## Appendix: Two-pole model of L3–L2 mixing by the exchange kernel

The Ca L$_{2,3}$ edges of a CaF$_2$ film, the gate insulator of a model transistor stack, are described here by two dipole-active excitations, one for each spin-orbit component of the Ca 2p shell. The electron–hole exchange kernel couples them. The derivation gives the mixing angle, the two intensities and the branching ratio.

### 1. Premises and conventions

1. The excitation stays on one Ca site. All Ca sites of the film are equivalent, uncoupled and equally illuminated, so the branching ratio of the film equals that of one site.
2. In the ground state the six 2p spin-orbitals are filled and the ten 3d spin-orbitals are empty. The 3d level has one energy $\varepsilon_d$: its crystal-field and spin-orbit splittings are set to zero. The orbitals are those of atomic shells, in a real basis $\varphi_p(\mathbf r)$, $\varphi_d(\mathbf r)$, and both 2p components share one radial function.
3. The core one-electron Hamiltonian is $h=\varepsilon_p+\zeta\,\mathbf l\cdot\mathbf s$ with $\zeta>0$. Angular momenta are in units of $\hbar$.
4. The space consists of single 2p→3d excitations of the ground state, without coupling to de-excitations (Tamm–Dancoff form). The direct electron–hole attraction is a constant, the same for all these excitations, and is included in $\varepsilon_d$.
5. Light is linearly polarised along the unit vector $\mathbf e$ and acts through the electric-dipole operator $\mathbf e\cdot\mathbf r$, which leaves spin unchanged.
6. The intensity $I_n$ of a pole is its squared dipole amplitude, normalised to the total. It is thus proportional to the integrated absorption of the pole divided by its photon energy. The lower pole is called L3 and the upper pole L2. The branching ratio is
$$B=\frac{I_{L3}}{I_{L3}+I_{L2}} .$$

An excitation is written as a matrix $X$, whose element $X_{d\sigma,p\sigma'}$ is the amplitude for moving an electron from $p\sigma'$ to $d\sigma$. The scalar product is $\langle X|Y\rangle=\mathrm{Tr}(X^\dagger Y)$.

### 2. The two bare excitations and their amplitudes

For a p electron, $\mathbf l\cdot\mathbf s=\tfrac12[j(j+1)-l(l+1)-s(s+1)]$ equals $1/2$ for $j=3/2$ and $-1$ for $j=1/2$. The projectors on the two components are therefore
$$P_{3/2}=\tfrac13(2+2\,\mathbf l\cdot\mathbf s),\qquad P_{1/2}=\tfrac13(1-2\,\mathbf l\cdot\mathbf s),$$
because the first takes the values 1 and 0 on the two components, and the second the values 0 and 1.

Light creates the bright excitation $|B\rangle$, represented by the matrix
$$T_{d\sigma,p\sigma'}=c\,\langle d|\mathbf e\cdot\mathbf r|p\rangle\,\delta_{\sigma\sigma'},$$
where $c>0$ is chosen so that $\mathrm{Tr}(T^\dagger T)=1$. The part of $|B\rangle$ that starts from component $j$ is $TP_j$, with squared norm
$$\mathrm{Tr}(P_jT^\dagger TP_j)=\mathrm{Tr}(P_jT^\dagger T).$$
The matrix $T^\dagger T$ is an orbital operator $A$ times the unit matrix in spin space. Hence
$$\mathrm{Tr}(\mathbf l\cdot\mathbf s\,T^\dagger T)=\sum_i\mathrm{Tr}(l_iA)\,\mathrm{Tr}(s_i)=0,$$
since each spin matrix has zero trace. The constant terms of the projectors remain, and the squared norms are $2/3$ and $1/3$.

Define the normalised excitations $|3\rangle=TP_{3/2}/\sqrt{2/3}$ and $|2\rangle=TP_{1/2}/\sqrt{1/3}$. They are orthogonal because $P_{3/2}P_{1/2}=0$, and they give
$$|B\rangle=a_3|3\rangle+a_2|2\rangle,\qquad a_3=\sqrt{2/3},\quad a_2=\sqrt{1/3}.$$
This fixes the phases: both bare amplitudes are positive, and the sign of the coupling below refers to this choice.

Without the kernel, the excitation Hamiltonian acts as $H_0X=\varepsilon_dX-Xh$. The minus sign appears because the core electron is removed. Since $P_jh=\varepsilon_jP_j$, both excitations are eigenvectors of $H_0$, with energies
$$w_3=\varepsilon_d-\varepsilon_p-\tfrac12\zeta,\qquad w_2=\varepsilon_d-\varepsilon_p+\zeta .$$
Their separation is $\Delta=w_2-w_3=\tfrac32\zeta>0$.

### 3. Matrix elements of the exchange kernel

The exchange kernel $V$ is the Coulomb interaction between transition densities:
$$\langle X|V|Y\rangle=\iint\rho_X^*(\mathbf r)\,v(|\mathbf r-\mathbf r'|)\,\rho_Y(\mathbf r')\,d^3r\,d^3r',$$
$$\rho_X(\mathbf r)=\sum_{dp}\varphi_d(\mathbf r)\varphi_p(\mathbf r)\sum_\sigma X_{d\sigma,p\sigma},$$
with $v(r)=e^2/(4\pi\varepsilon_0r)$. It depends on an excitation only through the spin trace $\sum_\sigma X_{d\sigma,p\sigma}$.

The spin trace of $\mathbf l\cdot\mathbf s$ vanishes. The spin traces of $TP_{3/2}$ and $TP_{1/2}$ are therefore $2/3$ and $1/3$ of the spin trace of $T$. Division by the norms gives
$$\rho_3=\sqrt{2/3}\,\rho_B=a_3\rho_B,\qquad \rho_2=\sqrt{1/3}\,\rho_B=a_2\rho_B .$$
With $\kappa=\langle B|V|B\rangle$, the matrix elements follow:
$$K_{33}=\tfrac23\kappa,\qquad K_{22}=\tfrac13\kappa,\qquad \lambda=\langle3|V|2\rangle=\tfrac{\sqrt2}{3}\kappa .$$

**Sign of $\kappa$.** In Fourier space $\kappa$ is the integral of $|\rho_B(\mathbf q)|^2$ with a positive weight proportional to $1/q^2$. It is positive unless $\rho_B$ vanishes. The density does not vanish, because its dipole moment along $\mathbf e$ is
$$\int\mathbf e\cdot\mathbf r\,\rho_B\,d^3r=\frac{\mathrm{Tr}(T^\dagger T)}{c}=\frac1c>0 .$$
Hence $\kappa>0$ and $\lambda>0$.

**Closure.** The two excitations suffice for the spectrum. The spin-traced 2p→3d excitations carry total orbital angular momentum $L=1$, 2 or 3, each value once. The kernel is invariant under rotations of the orbitals, and $T$ belongs to $L=1$. By Schur's lemma $V|B\rangle=\kappa|B\rangle$. Since $V$ acts through the spin trace, it follows that
$$V|3\rangle=a_3\kappa|B\rangle,\qquad V|2\rangle=a_2\kappa|B\rangle .$$
Both results lie in the span of $|3\rangle$ and $|2\rangle$, which $H_0$ also leaves invariant. All eigenvectors orthogonal to this span have zero overlap with $|B\rangle$ and thus zero intensity.

### 4. Diagonalisation

The next steps hold for any real $K_{33}$, $K_{22}$ and $\lambda$. In the basis $(|3\rangle,|2\rangle)$,
$$H=\begin{pmatrix}w_3+K_{33}&\lambda\\\lambda&w_2+K_{22}\end{pmatrix}.$$
Define the mean diagonal energy and the shifted separation
$$\bar w=\tfrac12(w_3+w_2+K_{33}+K_{22}),\qquad \Delta'=w_2-w_3+K_{22}-K_{33},$$
and take $\Delta'>0$. Then
$$H=\bar w+\begin{pmatrix}-\Delta'/2&\lambda\\\lambda&\Delta'/2\end{pmatrix}.$$
Introduce $S>0$ and $\theta$ through $\Delta'=S\cos2\theta$ and $2\lambda=S\sin2\theta$. Squaring and adding, and then dividing, gives
$$S=\sqrt{\Delta'^2+4\lambda^2},\qquad \boxed{\tan2\theta=\frac{2\lambda}{\Delta'}},\qquad |2\theta|<\frac{\pi}{2}.$$

Consider the orthonormal vectors
$$|-\rangle=\cos\theta\,|3\rangle-\sin\theta\,|2\rangle,\qquad |+\rangle=\sin\theta\,|3\rangle+\cos\theta\,|2\rangle .$$
Acting on $|+\rangle$, the traceless part of $H$ gives the components
$$\tfrac S2(-\cos2\theta\sin\theta+\sin2\theta\cos\theta)=\tfrac S2\sin\theta,$$
$$\tfrac S2(\sin2\theta\sin\theta+\cos2\theta\cos\theta)=\tfrac S2\cos\theta .$$
So $|+\rangle$ is an eigenvector with eigenvalue $+S/2$. The traceless part has zero trace, so the orthogonal vector $|-\rangle$ has eigenvalue $-S/2$. The pole energies are
$$E_\pm=\bar w\pm\tfrac12S .$$
For $\lambda=0$ the lower vector is $|3\rangle$ and the upper one is $|2\rangle$, in accord with the labels L3 and L2.

### 5. Intensities and their sum

The dipole amplitudes are the overlaps with $|B\rangle$:
$$I_{L3}=(a_3\cos\theta-a_2\sin\theta)^2,\qquad I_{L2}=(a_3\sin\theta+a_2\cos\theta)^2 .$$
On addition the cross terms cancel, and
$$I_{L3}+I_{L2}=a_3^2+a_2^2=1 .$$
The kernel moves intensity between the poles and conserves the sum. The branching ratio is therefore $B=I_{L3}$.

Expanding the square with $a_3a_2=\sqrt2/3$ gives
$$B=\tfrac23\cos^2\theta+\tfrac13\sin^2\theta-\tfrac{2\sqrt2}{3}\sin\theta\cos\theta .$$
The double-angle formulas turn this into
$$B=\frac12+\frac16\cos2\theta-\frac{\sqrt2}{3}\sin2\theta=\frac12+\frac{\Delta'-4\sqrt2\,\lambda}{6\sqrt{\Delta'^2+4\lambda^2}} .$$

**Second route.** The intensity-weighted mean energy follows from $H$ without diagonalisation:
$$M_1=\langle B|H|B\rangle=\tfrac23(w_3+K_{33})+\tfrac13(w_2+K_{22})+\tfrac{2\sqrt2}{3}\lambda .$$
It also equals $E_-B+E_+(1-B)$. Solving for $B$ gives
$$B=\frac{E_+-M_1}{E_+-E_-},$$
which uses the eigenvalues but no eigenvectors. For the exchange kernel of Section 3, $M_1=\tfrac13(2w_3+w_2)+\kappa$. The sum of squared amplitudes is thus conserved, while the sum weighted with the pole energies rises by $\kappa$.

### 6. Weak coupling

Let $t=\lambda/\Delta'$. The branching ratio becomes
$$B(t)=\frac12+\left(\frac16-\frac{2\sqrt2}{3}t\right)(1+4t^2)^{-1/2}.$$
With $(1+4t^2)^{-1/2}=1-2t^2+O(t^4)$, multiplication gives
$$B=\frac23-\frac{2\sqrt2}{3}t-\frac13t^2+\frac{4\sqrt2}{3}t^3+O(t^4).$$
To first order in the coupling,
$$\boxed{B\simeq\frac23-\frac{2\sqrt2}{3}\,\frac{\lambda}{\Delta'}}$$
The linear term is the interference of the two bare amplitudes. With both amplitudes positive, a positive $\lambda$ makes them interfere destructively in the lower pole and constructively in the upper one. For $\lambda>0$ the quadratic and cubic terms have opposite signs.

### 7. Branching ratio for the exchange kernel

The elements of Section 3 give $\Delta'=\Delta-\kappa/3$, so the condition $\Delta'>0$ reads $\kappa<3\Delta$. The pole separation is
$$S^2=\left(\Delta-\frac\kappa3\right)^2+\frac{8\kappa^2}{9}=\Delta^2-\frac23\Delta\kappa+\kappa^2 .$$
In the numerator of $B$, $4\sqrt2\,\lambda=8\kappa/3$, and hence $\Delta'-4\sqrt2\,\lambda=\Delta-3\kappa$. The result is
$$B=\frac12+\frac{\Delta-3\kappa}{6\sqrt{\Delta^2-\tfrac23\Delta\kappa+\kappa^2}} .$$

To find how $B$ varies, use $dS/d\kappa=(\kappa-\Delta/3)/S$:
$$\frac{dB}{d\kappa}=\frac{-3S^2-(\Delta-3\kappa)(\kappa-\Delta/3)}{6S^3}.$$
In the numerator the terms in $\kappa^2$ and $\Delta\kappa$ cancel, and $-\tfrac83\Delta^2$ remains. Therefore
$$\frac{dB}{d\kappa}=-\frac{4\Delta^2}{9S^3}<0 .$$
The exchange kernel lowers the branching ratio monotonically from its bare value $2/3$. The two poles have equal intensity at $\kappa=\Delta/3$, and for larger $\kappa$ the L2 pole is the stronger one.

### 8. Illustration: Ca L$_{2,3}$ edges of the CaF$_2$ film

Two parameters are needed, and both are assumed: a bare separation $\Delta=$ 3.5 eV and an exchange energy $\kappa=$ 1.5 eV. The results belong to this model of the film. Energies are counted from the bare L3 excitation energy $w_3$, which drops out of the branching ratio.

The kernel elements are $K_{33}=$ 1.00 eV, $K_{22}=$ 0.500 eV and $\lambda=$ 0.707 eV. The shifted separation is $\Delta'=$ 3.00 eV, so that $\lambda/\Delta'=$ 0.236 and $\theta=$ 12.6 degrees.

| Quantity | L3 pole | L2 pole |
|---|---|---|
| Energy above $w_3$ without kernel (eV) | reference | 3.5 |
| Energy above $w_3$ with kernel (eV) | 0.842 | 4.16 |
| Intensity without kernel | 0.667 | 0.333 |
| Intensity with kernel | 0.450 | 0.550 |

The pole separation is $S=$ 3.32 eV, smaller than the bare $\Delta$. The ratio of the L3 to the L2 intensity changes from 2.00 to 0.817, so the L2 pole is now the stronger one.

The first-order formula gives $B\simeq$ 0.444, against 0.450 from the full expression. The quadratic term of the series is −0.0185 and the cubic term is 0.0247. Their partial cancellation leaves the first-order value closer to the full result than the value obtained by adding the quadratic term alone, which is 0.426.

The weak-coupling step of Section 6, which replaces the full branching ratio by its first-order form, is shown here as a function of $\kappa$ at fixed $\Delta=$ 3.5 eV. The two curves stay close together up to their crossing at $B=1/2$, where $\kappa=\Delta/3=$ 1.17 eV and the poles have equal intensity. At larger $\kappa$ the first-order form falls increasingly below the full expression.

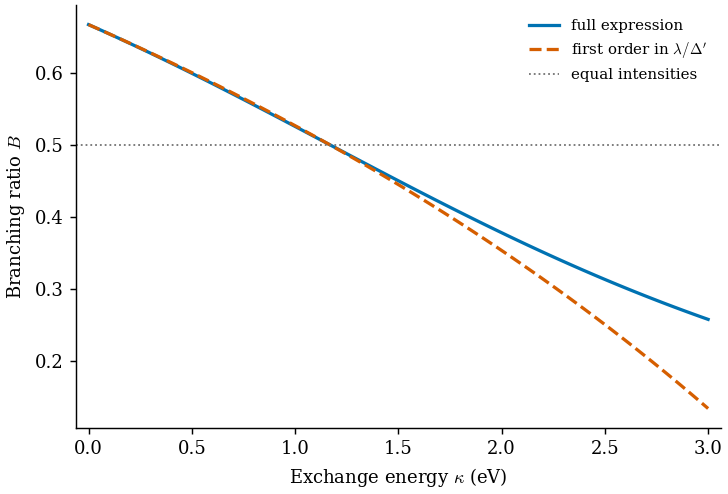

